# Self-consistent permittivity of a polycrystalline uniaxial oxide

## Result and conventions

All permittivities are static and relative to the vacuum permittivity $\varepsilon_0$. A uniaxial grain has the principal value $p$ for the two directions perpendicular to its $c$ axis and $q$ for the direction parallel to it. Both are real and positive. For randomly oriented equiaxed grains the self-consistent (Bruggeman) permittivity is

$$\varepsilon=\frac{p+\sqrt{p^2+8pq}}{4}. \tag{1}$$

## Premises

1. The fields are static and the response is linear and local. Inside the oxide there is no free charge, neither in the grains nor at their boundaries, and no dipole layer at the boundaries. Hence $\nabla\times\mathbf E=0$ and $\nabla\cdot\mathbf D=0$, while the potential and the normal component of $\mathbf D$ are continuous across each boundary.
2. The grains fill the oxide completely. Their $c$ axes are distributed uniformly over all directions, independently of grain size.
3. The equiaxed shape is represented by a sphere. The surroundings of each grain are replaced by a homogeneous isotropic medium of the unknown permittivity $\varepsilon>0$, in which the field far from the grain is $\mathbf E_0$, the same for all grains.
4. The unknown $\varepsilon$ is fixed by requiring that the volume averages over the grains obey
$$\langle\mathbf D\rangle=\varepsilon_0\,\varepsilon\,\langle\mathbf E\rangle. \tag{2}$$

Premises 3 and 4 define the self-consistent approximation. The result holds within these four premises.

## Step 1: the field inside one grain

Let the grain have radius $a$, its centre at the origin and the permittivity tensor $\boldsymbol\kappa$. Write $r=|\mathbf r|$ and $\mathbf u=\mathbf r/r$. Try a uniform field $\mathbf F$ inside and a dipole term outside:

$$\phi_{\rm in}=-\mathbf F\cdot\mathbf r,\qquad
\phi_{\rm out}=-\mathbf E_0\cdot\mathbf r+a^3\,\frac{\mathbf b\cdot\mathbf r}{r^3}.$$

The inner potential satisfies $\nabla\cdot(\boldsymbol\kappa\nabla\phi_{\rm in})=0$, because $\boldsymbol\kappa\mathbf F$ is constant. The outer potential satisfies Laplace's equation, because both of its terms are harmonic for $r>0$. It remains to meet the two boundary conditions at $r=a$.

Continuity of the potential for every direction $\mathbf u$ gives

$$\mathbf F=\mathbf E_0-\mathbf b. \tag{3}$$

The outward radial field just outside the sphere is

$$-\left.\frac{\partial\phi_{\rm out}}{\partial r}\right|_{r=a}=\mathbf u\cdot(\mathbf E_0+2\mathbf b).$$

Continuity of the normal component of $\mathbf D$ therefore requires $\mathbf u\cdot\boldsymbol\kappa\mathbf F=\varepsilon\,\mathbf u\cdot(\mathbf E_0+2\mathbf b)$ for every $\mathbf u$, so that

$$\boldsymbol\kappa\mathbf F=\varepsilon(\mathbf E_0+2\mathbf b).$$

Inserting $\mathbf b=\mathbf E_0-\mathbf F$ from (3) yields

$$\boldsymbol\kappa\mathbf F=3\varepsilon\mathbf E_0-2\varepsilon\mathbf F, \tag{4}$$

and, with $\mathbf 1$ the unit tensor,

$$\mathbf F=3\varepsilon\,(\boldsymbol\kappa+2\varepsilon\mathbf 1)^{-1}\mathbf E_0. \tag{5}$$

The inverse exists because $\boldsymbol\kappa$ is positive definite and $\varepsilon>0$.

This solution is unique. Let $w$ be the difference of two solutions with the same far field, both vanishing at infinity apart from the term $-\mathbf E_0\cdot\mathbf r$. Then $w$ falls off at least as $1/r$ and its gradient at least as $1/r^2$. Multiply the field equation for $w$ by $w$ and integrate over a large ball. The surface term vanishes as the ball grows, and the terms at the grain boundary cancel by continuity. What remains is the integral of $\nabla w\cdot\boldsymbol\kappa\nabla w$ over the grain plus that of $\varepsilon|\nabla w|^2$ over the medium, and this sum is zero. Both integrands are nonnegative, so $\nabla w=0$ everywhere.

## Step 2: the self-consistency condition

The field (5) does not depend on the radius $a$. By premise 2 the volume average over grains is therefore an average over the orientation of the $c$ axis. Averaging (4) gives

$$\frac{\langle\mathbf D\rangle}{\varepsilon_0}=\langle\boldsymbol\kappa\mathbf F\rangle=3\varepsilon\mathbf E_0-2\varepsilon\langle\mathbf F\rangle.$$

Condition (2) sets the left side equal to $\varepsilon\langle\mathbf F\rangle$. Hence $3\varepsilon\mathbf E_0=3\varepsilon\langle\mathbf F\rangle$, or

$$\langle\mathbf F\rangle=\mathbf E_0. \tag{6}$$

The far field in the medium is thus the mean field in the grains. This follows from (2) and needs no further premise.

## Step 3: the average over orientations

Let $\mathbf n$ be the unit vector along the $c$ axis. The grain tensor is

$$\boldsymbol\kappa=p\,(\mathbf 1-\mathbf n\mathbf n^{T})+q\,\mathbf n\mathbf n^{T}.$$

The two projectors $\mathbf 1-\mathbf n\mathbf n^{T}$ and $\mathbf n\mathbf n^{T}$ are orthogonal and add up to $\mathbf 1$. The inverse is therefore taken on each of them separately:

$$(\boldsymbol\kappa+2\varepsilon\mathbf 1)^{-1}=\frac{\mathbf 1-\mathbf n\mathbf n^{T}}{p+2\varepsilon}+\frac{\mathbf n\mathbf n^{T}}{q+2\varepsilon}.$$

For uniformly distributed $\mathbf n$, reversing the sign of one Cartesian component leaves the distribution unchanged, so $\langle n_in_j\rangle=0$ for $i\neq j$. The three averages $\langle n_i^2\rangle$ are equal by symmetry and add up to 1. Hence $\langle\mathbf n\mathbf n^{T}\rangle=\mathbf 1/3$ and

$$\left\langle(\boldsymbol\kappa+2\varepsilon\mathbf 1)^{-1}\right\rangle=\frac13\left(\frac{2}{p+2\varepsilon}+\frac{1}{q+2\varepsilon}\right)\mathbf 1.$$

The average is a multiple of the unit tensor, which agrees with the isotropic medium of premise 3. Equations (5) and (6) now give

$$\frac{2\varepsilon}{p+2\varepsilon}+\frac{\varepsilon}{q+2\varepsilon}=1. \tag{7}$$

Since $1-3\varepsilon/(\kappa+2\varepsilon)=(\kappa-\varepsilon)/(\kappa+2\varepsilon)$ for each principal value $\kappa$, condition (7) is equivalent to the Bruggeman form

$$2\,\frac{p-\varepsilon}{p+2\varepsilon}+\frac{q-\varepsilon}{q+2\varepsilon}=0.$$

## Step 4: solution for the permittivity

Multiply (7) by $(p+2\varepsilon)(q+2\varepsilon)$, which is positive:

$$2\varepsilon(q+2\varepsilon)+\varepsilon(p+2\varepsilon)=(p+2\varepsilon)(q+2\varepsilon).$$

Expanding both sides,

$$6\varepsilon^2+p\varepsilon+2q\varepsilon=pq+2p\varepsilon+2q\varepsilon+4\varepsilon^2.$$

The terms $2q\varepsilon$ cancel, leaving

$$2\varepsilon^2-p\varepsilon-pq=0. \tag{8}$$

The product of the two roots is $-pq/2<0$, so one root is positive and the other negative. Premise 3 requires the positive root, which is (1).

## Step 5: bounds, weak anisotropy and sensitivity

**Bounds.** Define $f(x)=2x^2-px-pq$. For $x>0$ it is negative below $\varepsilon$ and positive above it. Let

$$m=\frac{2p+q}{3},\qquad h=\frac{3pq}{p+2q}$$

be the arithmetic and harmonic means of the three principal values. Substitution gives

$$f(m)=\frac{2(p-q)^2}{9}\ge0,\qquad f(h)=-\frac{4pq\,(p-q)^2}{(p+2q)^2}\le0.$$

Hence $h\le\varepsilon\le m$, with equality for $p=q$, where (1) reduces to $\varepsilon=p$.

Step 5 is illustrated by plotting $m$, $\varepsilon$ and $h$, each divided by $p$, against the ratio $q/p$. The three curves touch at $q=p$, and on either side of this point the self-consistent permittivity runs between the two means. Toward small $q/p$ the harmonic mean falls to zero, whereas $\varepsilon/p$ stays finite.

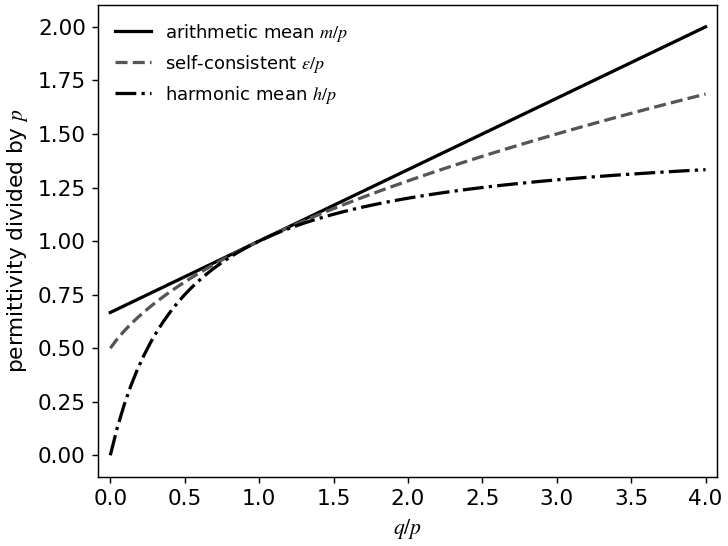

**Weak anisotropy.** Put $q=p(1+\delta)$. Then (1) becomes $\varepsilon=\tfrac{p}{4}\left(1+3\sqrt{1+8\delta/9}\right)$, and expansion of the root for small $\delta$ gives

$$\varepsilon=p\left(1+\frac{\delta}{3}-\frac{2\delta^2}{27}+O(\delta^3)\right).$$

The arithmetic mean is $m=p(1+\delta/3)$. The two therefore agree to first order in the anisotropy and differ from second order on.

**Sensitivity.** The differential of (8) is

$$(4\varepsilon-p)\,d\varepsilon=(\varepsilon+q)\,dp+p\,dq.$$

By (8), $\varepsilon(4\varepsilon-p)=2(p\varepsilon+pq)-p\varepsilon=p(\varepsilon+2q)$. Dividing the differential by $\varepsilon(4\varepsilon-p)$ thus leads to

$$\frac{d\varepsilon}{\varepsilon}=S_p\,\frac{dp}{p}+S_q\,\frac{dq}{q},\qquad
S_p=\frac{\varepsilon+q}{\varepsilon+2q},\quad S_q=\frac{q}{\varepsilon+2q}. \tag{9}$$

The two coefficients add up to 1, as they must because (1) scales in proportion to $p$ and $q$ together. Since $\varepsilon>0$, $S_p$ exceeds $S_q$.

## Numerical illustration: randomly oriented anatase TiO$_2$

Anatase has space group 141, which is tetragonal, so its permittivity tensor has the uniaxial form used above. The static value parallel to $c$ is $q=$ 22.7 (compiled value, Gonzalez et al.). For the perpendicular direction the model takes the assumed value $p=$ 45. The numbers below that depend on $p$ are accordingly those of the model.

Equation (1) gives $\varepsilon=$ 36.5. The fields in the grains follow from (5). When the $c$ axis is parallel to $\mathbf E_0$, the ratio $F/E_0$ is $3\varepsilon/(q+2\varepsilon)$; when it is perpendicular, the ratio is $3\varepsilon/(p+2\varepsilon)$.

| Quantity | Value |
|---|---|
| Harmonic mean $h$ | 33.9 |
| Self-consistent permittivity $\varepsilon$ | 36.5 |
| Arithmetic mean $m$ | 37.6 |
| $F/E_0$, $c$ axis parallel to $\mathbf E_0$ | 1.14 |
| $F/E_0$, $c$ axis perpendicular to $\mathbf E_0$ | 0.928 |
| Sensitivity $S_p$ | 0.723 |
| Sensitivity $S_q$ | 0.277 |

The permittivity lies between the two means, as derived. Grains with their $c$ axis along the mean field carry a field larger than the mean, and grains with their $c$ axis across it carry a smaller one. With the weights 1/3 and 2/3 the two ratios average to 1, in accordance with (6). By (9), a small relative change of the assumed $p$ changes $\varepsilon$ by 0.723 times that relative change. The self-consistent permittivity of the model polycrystal is $\varepsilon=$ 36.5.